# Reading damping and frequency from a manifold-crossing threshold

A silicon plate resonator hangs over a fixed electrode and is biased at 0.98 of its static pull-in voltage. A harmonic force of sufficient amplitude makes the stable and unstable manifolds of its saddle cross. Your task is to work backwards: from the amplitudes at which the crossing begins, find the biased resonance frequency, the damping and the spring stiffness.

Pause at each **Predict** line and write down an answer before reading on.

## The data

The values below are made for this exercise and rounded as data are. They stand for a calculation that traces both manifolds and records the force amplitude at their first contact.

| Reading | Drive frequency $\Omega/2\pi$ (kHz) | Threshold amplitude (nN) |
|---|---|---|
| A | 30 | 12.7 |
| B | 75 | 39.4 |
| C | 50 | 17.2 |

Each amplitude has an independent relative standard error of 1 percent, rounding included. Readings A and B serve for the inference; C is kept back as a check.

Three more inputs are needed:

- The undeflected gap is $g=$ 2 µm, with relative standard error 0.5 percent.
- The voltage ratio is $v=V/V_{\rm PI}=$ 0.98, with relative standard error 0.1 percent.
- The effective mass is assumed to be $m=$ 1.2 × 10⁻¹⁰ kg and is treated as error-free.

The unknowns are the biased angular frequency $\omega_b$, the damping coefficient $b$, the quality factor $Q_b=m\omega_b/b$ and the spring stiffness $k$.

## Step 1: From the capacitor to a well and a saddle

Take a parallel-plate capacitor of area $A$ without fringing fields, held at constant voltage, and a linear spring. With $\xi$ the deflection towards the electrode divided by $g$, the static force is

$$
\mathcal F=-kg\,\xi+\frac{\varepsilon_0AV^2}{2g^2(1-\xi)^2}.
$$

Equilibrium requires $\xi(1-\xi)^2=\varepsilon_0AV^2/(2kg^3)$. The left side has its maximum between the plates at $\xi=1/3$, where it equals $4/27$. This is static pull-in, so the right side equals $4v^2/27$.

**Predict:** as $v$ approaches 1, does the distance between the stable and the unstable equilibrium shrink in proportion to $1-v^2$, or more slowly?

Set $\xi=1/3+\eta$ and $\delta=1-v^2$. Expansion about the pull-in point gives

$$
\frac{\mathcal F}{kg}=-\frac{\delta}{3}+\frac94\eta^2+\dots
$$

The equilibria lie at $\eta$ of order $\sqrt\delta$. Both retained terms are then of order $\delta$, while the first omitted ones, proportional to $\delta\eta$ and $\eta^3$, are of order $\delta^{3/2}$. Setting the retained force to zero gives $\eta=\pm 2\sqrt{\delta}/(3\sqrt3)$. The well-to-saddle distance is therefore

$$
d=\frac{4g}{3\sqrt3}\sqrt{\delta}.
$$

It shrinks as the square root, more slowly than $\delta$. For the biased plate, $d=$ 306 nm.

Now measure $x$ from the well towards the electrode. The same quadratic force becomes

$$
\mathcal F=-m\omega_b^2x\left(1-\frac{x}{d}\right),\qquad
m\omega_b^2=\frac{9kd}{4g}=k\sqrt{3\delta}.
$$

The well is at $x=0$ and the saddle at $x=d$. This quadratic force, which has a cubic potential, is the model used for the inference.

## Step 2: The orbit that leaves and returns to the saddle

Add viscous damping and a spatially uniform force of peak amplitude $F$:

$$
m\ddot x+b\dot x+m\omega_b^2x\left(1-\frac{x}{d}\right)=F\cos\Omega t.
$$

For $b=F=0$ one orbit leaves the saddle, passes through the well and returns to the saddle:

$$
x_h(t)=d\left[1-\frac32\operatorname{sech}^2\frac{\omega_bt}{2}\right].
$$

Substitution into the undamped equation confirms it. Its velocity is

$$
\dot x_h=\frac32\,d\,\omega_b\operatorname{sech}^2\frac{\omega_bt}{2}\tanh\frac{\omega_bt}{2}.
$$

**Predict:** is this velocity even or odd in time, and which part of the drive can therefore do net work along the orbit?

It is odd, so only the part of the drive that is odd about the orbit's turning point contributes.

## Step 3: Balance work against loss

Let the damping and the force be small quantities of the same order. To first order, the energy separation of the unstable and stable manifolds is the Melnikov function

$$
M(t_0)=\int_{-\infty}^{\infty}\dot x_h\left[F\cos\Omega(t+t_0)-b\dot x_h\right]dt,
$$

where $t_0$ sets the drive phase. Two integrals are needed.

**Loss.** With $s=\omega_bt/2$,

$$
\int_{-\infty}^{\infty}\dot x_h^2\,dt
=\frac92d^2\omega_b\int_{-\infty}^{\infty}\operatorname{sech}^4s\,\tanh^2s\,ds
=\frac65d^2\omega_b,
$$

because the substitution $u=\tanh s$ turns the last integral into $\int_{-1}^{1}(1-u^2)u^2du=4/15$.

**Work.** Define $r=\Omega/\omega_b$. Integrate by parts, using $x_h-d$, which vanishes at both ends:

$$
\int_{-\infty}^{\infty}\dot x_h\sin\Omega t\,dt
=\frac32d\,\Omega\int_{-\infty}^{\infty}\operatorname{sech}^2\frac{\omega_bt}{2}\cos\Omega t\,dt
=\frac{6\pi r^2d}{\sinh\pi r}.
$$

The last step uses $\int_{-\infty}^{\infty}\operatorname{sech}^2s\cos(\kappa s)\,ds=\pi\kappa/\sinh(\pi\kappa/2)$ with $\kappa=2r$. Together,

$$
M(t_0)=-\frac{6\pi r^2d}{\sinh\pi r}F\sin\Omega t_0-\frac65b\,d^2\omega_b.
$$

**Predict:** what must the amplitude satisfy for $M$ to change sign as the phase varies?

The oscillating term must exceed the constant loss. The threshold is

$$
\boxed{F_c=\frac{m\omega_b^2d}{5\pi Q_b}\,\frac{\sinh\pi r}{r^2}}
$$

For $F>F_c$ the function has simple zeros. By Melnikov's theorem, the manifolds then cross transversely for sufficiently small damping and force. The crossing forms lobes that the stroboscopic map carries from inside the broken loop to outside it. This transport is the driven escape to which the threshold refers; the condition does not say that a start from rest escapes.

## Step 4: Find the frequency from a ratio

Rewrite the threshold with $b$ in place of $Q_b$:

$$
F_c=\frac{b\,\omega_b^3d}{5\pi\Omega^2}\sinh\frac{\pi\Omega}{\omega_b}.
$$

**Predict:** which unknowns disappear if you divide reading B by reading A?

Both $b$ and $d$ cancel. Define $y=\pi\Omega_A/\omega_b$, $q=\Omega_B/\Omega_A$ and

$$
R=\frac{F_B\Omega_B^2}{F_A\Omega_A^2}=\frac{\sinh qy}{\sinh y}.
$$

Is there one solution? The logarithmic slope of the right side with respect to $y$ is

$$
\frac{d\ln R}{d\ln y}=qy\coth qy-y\coth y.
$$

The function $u\coth u$ increases for $u>0$, since its derivative $(\sinh u\cosh u-u)/\sinh^2u$ is positive. Because $q>1$, the slope is positive. The ratio rises from $q$ at $y\to0$ without bound, so any data with $R>q$ determine one positive $y$. Here $q=$ 2.50 and $R=$ 19.39, so the condition is met.

Taking logarithms gives a form suited to hand calculation:

$$
y=\frac{1}{q-1}\left[\ln R+\ln\frac{1-e^{-2y}}{1-e^{-2qy}}\right].
$$

**Predict:** if you drop the second logarithm, will the first estimate of $y$ be too large or too small?

The second logarithm is negative because $q>1$, so the estimate is too large. It gives 1.9765. Inserting this on the right gives 1.9636, and the root itself is $y=$ 1.9633. From $\omega_b=\pi\Omega_A/y$,

$$
\frac{\omega_b}{2\pi}=\frac{\pi}{y}\,\frac{\Omega_A}{2\pi},
$$

which is 48.01 kHz.

## Step 5: Find the damping and the stiffness

One amplitude now fixes the damping:

$$
b=\frac{5\pi\Omega_A^2F_A}{\omega_b^3d\sinh y}.
$$

The result is $b=$ 2.41 × 10⁻⁷ kg/s. With the assumed mass, $Q_b=m\omega_b/b=$ 150. The stiffness of the quadratic-force model is

$$
k=\frac{m\omega_b^2}{\sqrt{3\delta}},
$$

or 31.7 N/m.

Check the small-quantity premise with these results. The dimensionless damping $b/(m\omega_b)=1/Q_b$ is 0.0067, and the largest force reading divided by $m\omega_b^2d$ is 0.012. Both are below $1/50$.

**Predict:** which of $\omega_b$, $b$ and $Q_b$ would change if every force reading were too high by the same factor?

The ratio $R$ would stay fixed, and so would $\omega_b$. The inferred $b$ would rise by that factor and $Q_b$ would fall by it.

## Step 6: Carry the data errors through

Write $\epsilon_X=\delta X/X$ for a small relative error in $X$; here the $\delta$ before a quantity denotes its error. Also define

$$
L_i=y_i\coth y_i,\qquad y_i=\frac{\pi\Omega_i}{\omega_b},\qquad D=L_B-L_A.
$$

The slope found in Step 4 is $D$, and $\omega_b$ is inversely proportional to $y$. Hence

$$
\epsilon_\omega=\frac{\epsilon_A-\epsilon_B}{D}.
$$

Here $\epsilon_A$ and $\epsilon_B$ are the relative errors of the two force readings. For this pair $D=$ 2.87. Independent errors with common standard error $s_F$ give

$$
s_\omega=\frac{\sqrt2\,s_F}{D},
$$

which is 0.49 percent.

For the damping, differentiate the logarithm of the threshold formula at A:

$$
\epsilon_A=\epsilon_b+(3-L_A)\epsilon_\omega+\epsilon_d.
$$

Insert $\epsilon_\omega$ and solve:

$$
\epsilon_b=\frac{(L_B-3)\epsilon_A+(3-L_A)\epsilon_B}{D}-\epsilon_d.
$$

The two force weights add to 1, as the common-factor argument in Step 5 requires. Since $\epsilon_Q=\epsilon_\omega-\epsilon_b$ at fixed mass,

$$
\epsilon_Q=\frac{(4-L_B)\epsilon_A-(4-L_A)\epsilon_B}{D}+\epsilon_d.
$$

These weights add to $-1$, again as required.

**Predict:** the voltage ratio has the smallest relative error of all the uncertain inputs. Will it also contribute least to the error of $Q_b$?

The distance $d$ is proportional to $g\sqrt{1-v^2}$, so

$$
\epsilon_d=\epsilon_g-\frac{v^2}{1-v^2}\epsilon_v.
$$

The factor in front of $\epsilon_v$ is 24.3. Proximity to pull-in amplifies the voltage error:

| Source | Contribution to the relative standard error of $Q_b$ (percent) |
|---|---|
| Two force readings | 0.75 |
| Gap | 0.50 |
| Voltage ratio | 2.4 |
| Combined in quadrature | 2.6 |

The voltage ratio contributes most. Under these premises, an error-free voltage ratio would reduce the standard error of $Q_b$ more than error-free force readings and an error-free gap would together.

For the stiffness, $k\propto\omega_b^2/\sqrt{1-v^2}$ gives

$$
\epsilon_k=2\epsilon_\omega+\frac{v^2}{1-v^2}\epsilon_v.
$$

Its relative standard error is 2.6 percent.

## Step 7: Use the reading kept back

**Predict:** does the poorly known distance $d$ weaken the prediction for reading C?

It does not. The inference fixes the product $bd$, and the threshold at C depends on that same product. The predicted amplitude is 17.24 nN, against the reading of 17.2 nN.

To judge the difference, let $\lambda=(L_C-L_A)/D$. The error of the prediction is $(1-\lambda)\epsilon_A+\lambda\epsilon_B$. Adding the independent error of reading C gives the relative standard error of the difference:

$$
s_{\rm diff}=s_F\sqrt{(1-\lambda)^2+\lambda^2+1}.
$$

This is 1.2 percent. The actual difference is 0.24 percent of the reading, within one standard error. Reading C is therefore consistent with the frequency dependence of the model. It does not test $b$ and $d$ separately.

Does the threshold curve fixed by readings A and B also pass through reading C? The plot shows $F_c$ against the drive frequency, with $\omega_b/2\pi=$ 48.01 kHz, $b=$ 2.41 × 10⁻⁷ kg/s and $d=$ 306 nm held fixed. Reading C lies close to the curve, whose minimum is near reading A, well below the biased resonance frequency marked by the vertical line.

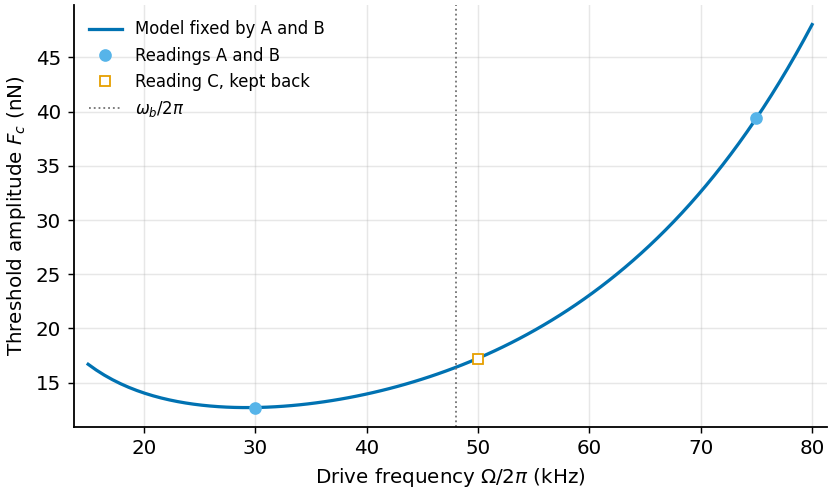

## Step 8: Separate data error from model error

The stiffness relies on the expansion about pull-in. Compare it with the full capacitor force. At an equilibrium $\xi$, the derivative of that force gives the effective stiffness

$$
k\left(1-\frac{2\xi}{1-\xi}\right)=k\,\frac{1-3\xi}{1-\xi}.
$$

The lower root of $\xi(1-\xi)^2=4v^2/27$ is the well, at $\xi=$ 0.2594.

**Predict:** if the inferred $\omega_b$ is read as the small-oscillation frequency in this well, will $k$ stay within its data error?

That reading gives

$$
k_{\rm full}=m\omega_b^2\,\frac{1-\xi}{1-3\xi},
$$

which is 36.5 N/m. It exceeds the quadratic-force value by 15 percent, more than three times the standard error from the data. The well-to-saddle distance changes far less: the two roots of the full equation are 307.5 nm apart, against 306.4 nm from the expansion.

The inferred values, with standard errors from the data, are:

| Parameter of the quadratic-force model | Value | Standard error |
|---|---|---|
| $\omega_b/2\pi$ | 48.01 kHz | 0.24 kHz |
| $b$ | 2.41 × 10⁻⁷ kg/s | 6.2 × 10⁻⁹ kg/s |
| $Q_b$ | 150 | 3.9 |
| $k$ | 31.7 N/m | 0.83 N/m |

The values of $Q_b$ and $k$ also rest on the assumed mass: both are proportional to it, whereas $\omega_b$ and $b$ are independent of it.